# When is a closed-shell Kohn–Sham solution a minimum, and what happens in square H₄?

Self-consistency makes the energy stationary. How do I test for a minimum, and how does the outcome scale with interaction and geometry in four-site H₄?

## Answer

**The criterion.** Assume real reference orbitals, spin-conserving rotations and a pure functional, whose interaction energy depends on the spin densities alone, with second derivative $K_{\sigma\sigma'}$ (Hartree plus exchange-correlation). Mix empty spin orbitals $a$ into occupied ones $i$ with amplitudes $x_{ia}+\mathrm i y_{ia}$. Each spin density changes to first order by $2\sum x_{ia}\phi_i\phi_a$, so with gaps $\Delta_{ia}=\epsilon_a-\epsilon_i$ the second-order energy is

$$E^{(2)}=x^T(A+B)x+y^T(A-B)y,$$

$$A+B=\Delta+2(ia|K|jb),\qquad A-B=\Delta,$$

where $\Delta$ is diagonal and $(ia|K|jb)$ is the element of $K$ between $\phi_i\phi_a$ and $\phi_j\phi_b$.

Positive definite $A+B$ gives a minimum under real rotations, a negative eigenvalue excludes one, and a zero lowest eigenvalue leaves the decision to higher orders. Negative curvature along $y$ requires an empty level below an occupied one.

For closed shells, $x_\uparrow=\pm x_\downarrow$ separates singlet and triplet blocks with $K_\pm=K_{\uparrow\uparrow}\pm K_{\uparrow\downarrow}$.

For positive gaps, write $\rho=Vx=\sum x_{ia}\phi_i\phi_a$ and define the response per spin $\chi_0=-2V\Delta^{-1}V^T$. Minimizing a block's quadratic form at fixed $\rho$ gives $2\rho^T(K_\pm-\chi_0^{-1})\rho$. Positive definiteness is therefore equivalent to $K_\pm-\chi_0^{-1}>0$ on the span of the pair densities.

**The model.** Take four electrons on a four-site ring with alternating hoppings $-t(1\pm d)$, $t>0$, $|d|<1$; the square is $d=0$. The interaction functional $U\sum_p n_{p\uparrow}n_{p\downarrow}$, $U>0$, gives $K_\pm=\pm U$ on each site. Dimensionally, each curvature is $t$ times a function of $d$ and $u=U/t$.

Orbitals 1 to 4 have site amplitudes $\pm1/2$ and energies $-2t,-2td,2td,2t$, up to a constant. Filling 1 and 2 gives a uniform, self-consistent density. Transitions 2→3 and 1→4 share a staggered pair density and form the block

$$\begin{pmatrix}4td&0\\0&4t\end{pmatrix}\pm\frac U2\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

Its lower eigenvalue is

$$\frac{\lambda_\pm}{t}=2(1+d)\pm\frac u2-\sqrt{4(1-d)^2+\frac{u^2}{4}}.$$

The remaining transitions give $2t(1+d)$ and $2t(1+d)\pm U$, which lie higher.

**Interaction limits.** The terms under the root cross at $u=4(1-d)$. Well below this, 2→3 dominates:

$$\frac{\lambda_\pm}{t}=4d\pm\frac u2-\frac{u^2}{16(1-d)}+O(u^4).$$

Well above it, both transitions mix equally:

$$\frac{\lambda_+}{t}=2(1+d)-\frac{4(1-d)^2}{u}+O(u^{-3}),\qquad \lambda_-=\lambda_+-U.$$

The singlet curvature saturates because the two density changes cancel.

**Geometry limits.** For $d>0$ the staggered response is $\chi_0=-(1+d)/(8td)$, so the triplet block is positive for

$$u<u_c=\frac{8d}{1+d}.$$

Near the square, $u_c=8d-8d^2+\dots$; near separated dimers, $u_c=4-2(1-d)+\dots$. The square itself is triplet-unstable for every $U>0$. For $u<4$, stability requires distortion beyond $d_c=u/(8-u)$.

For $d<0$ at unchanged occupation, the gap $4td$ is negative and imaginary rotations lower the energy. The real singlet block nevertheless stays positive for $d>d_s=-u/(8+u)$.

**Numbers.** With assumed $t=2$ eV and $U=3$ eV, the model has $d_c=0.231$ and $d_s=-0.158$. The lowest eigenvalues, in eV, are:

| $d$ | Singlet | Triplet | $A-B$ |
|---|---|---|---|
| −0.1 | 0.45 | -2.55 | -0.80 |
| 0 | 1.23 | -1.77 | 0 |
| 0.4 | 4.27 | 1.27 | 3.20 |

The square lies below its interaction crossover, $U=8.0$ eV, and the weak-coupling expansion gives $\lambda_-=-1.78$ eV. Its closed-shell solution is a saddle point, unstable toward staggered spin polarization.

The plot below follows the three lowest eigenvalues as functions of $d$ at $t=2$ eV and $U=3$ eV, with orbitals 1 and 2 kept occupied. As $d$ decreases, the triplet curvature turns negative first, at $d_c=0.231$, then that of $A-B$ at the square, and the singlet curvature last, at $d_s=-0.158$. Between $d_s$ and $d_c$, a test of real singlet rotations alone would therefore miss the instability.

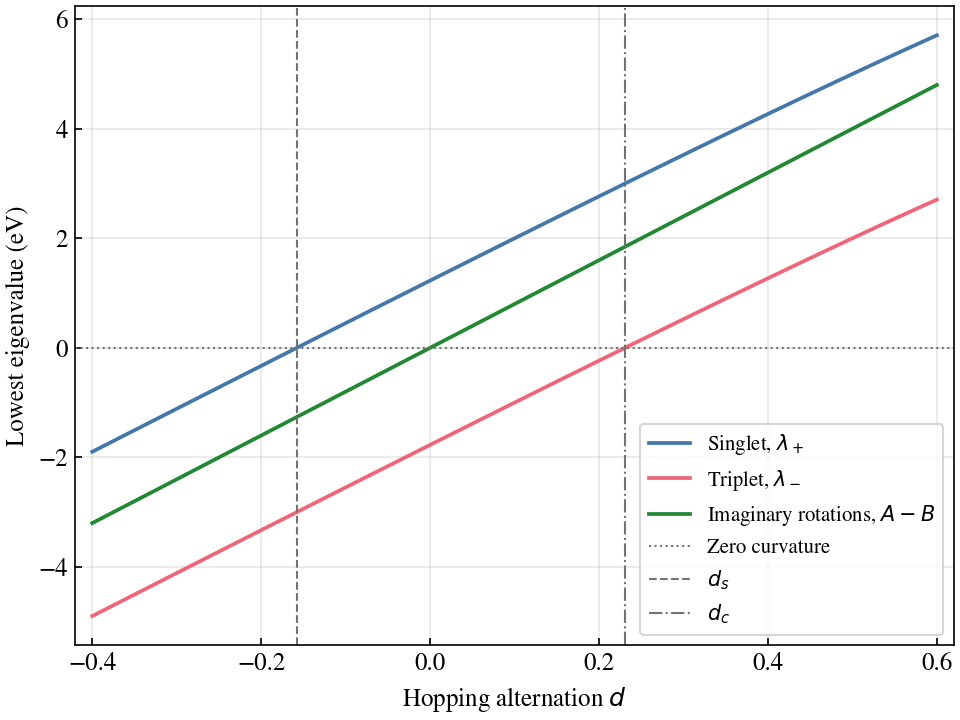

